# How much does spin–orbit coupling weaken a Tl–L bond?

Breaking the bond of a thallium(I) molecule TlL sets free a Tl atom, which spin–orbit coupling stabilises. It stabilises the molecule too, so the bond energy falls only by the difference. Nasrin and Tavita want that difference for the weakest bond in a model: two bonding electrons share the three Tl 6p orbitals and one ligand orbital, with $t$ the coupling between $6p_z$ and the ligand. The spin–orbit constant $\zeta$ is raised from zero to thallium's value.

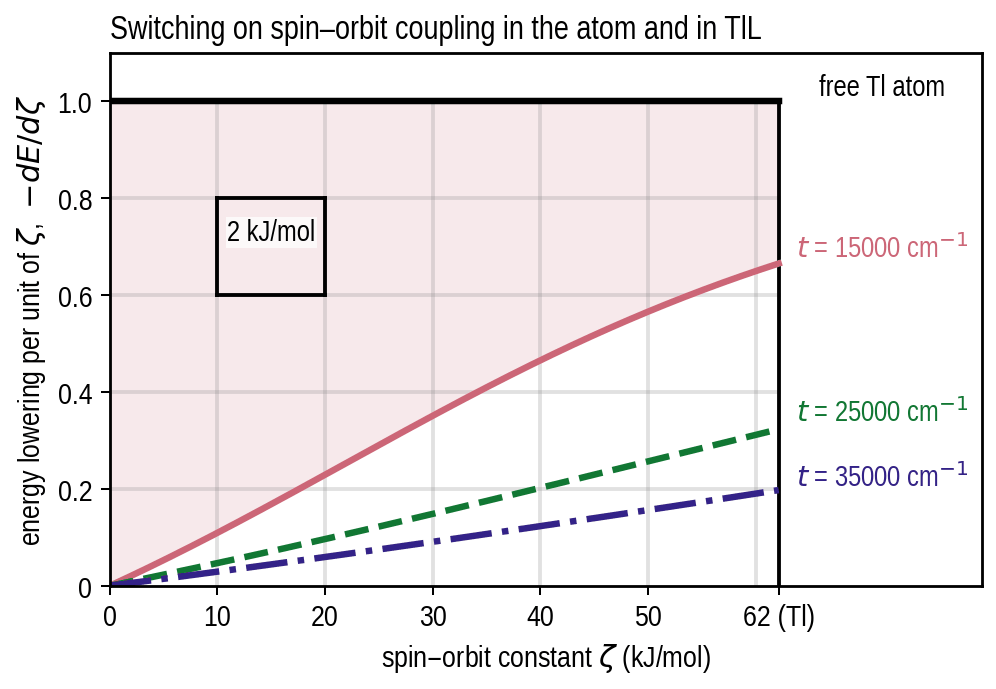

**Nasrin:** I'd read it at the right edge. The gap between the salmon curve and the black line is what the molecule fails to recover. Multiply it by 62 kJ/mol, and the bond loses about 21.

**Tavita:** I think it loses much more. The molecule was further behind the atom all the way there.

**Nasrin:** Why should the way there matter? Real thallium sits at the edge.

**Tavita:** Look at the small outlined box. It is 10 kJ/mol wide and 0.2 high, and it's labelled 2 kJ/mol. Energy here is an area. The height is only the rate at which energy is gained.

**Nasrin:** Then the loss is the whole shaded region. The full rectangle under the black line is 62 kJ/mol, or 31 boxes. Below the salmon curve I count about 11.

**Tavita:** Leaving 20 boxes, so 40 kJ/mol. Nearly twice your figure.

**Nasrin:** Agreed. But the edge height must mean something.

**Tavita:** It does. The height equals the expectation value of the spin–orbit operator, divided by $\zeta$ and with its sign reversed. Draw a horizontal line from the right end of the salmon curve back to the vertical axis. The rectangle below that line is how far the spin–orbit term itself has fallen.

**Nasrin:** And the curve cuts that rectangle in two. The lower piece is the net stabilisation. So the upper piece is energy gained and then spent?

**Tavita:** Spent on the spin-free part. A singlet has no first-order spin–orbit energy, which is why the curve starts at zero. It has to mix in triplet states, and that costs bonding energy. Count the boxes in the upper piece and you have the price.

**Nasrin:** It's almost as large as the net gain! And the atom's line is flat, so its upper piece is empty.

**Tavita:** Yes, its p orbitals are degenerate. Within the 6p shell it can form the $j=\tfrac12$ state without paying anything.

**Nasrin:** Could I quote 40 for a real precursor?

**Tavita:** No. The repulsion and orbital energies are chosen, and even the atomic 62 is uncertain by several kJ/mol. But the counting works for the other two bonds as well. Their curves are almost straight, so a triangle will do.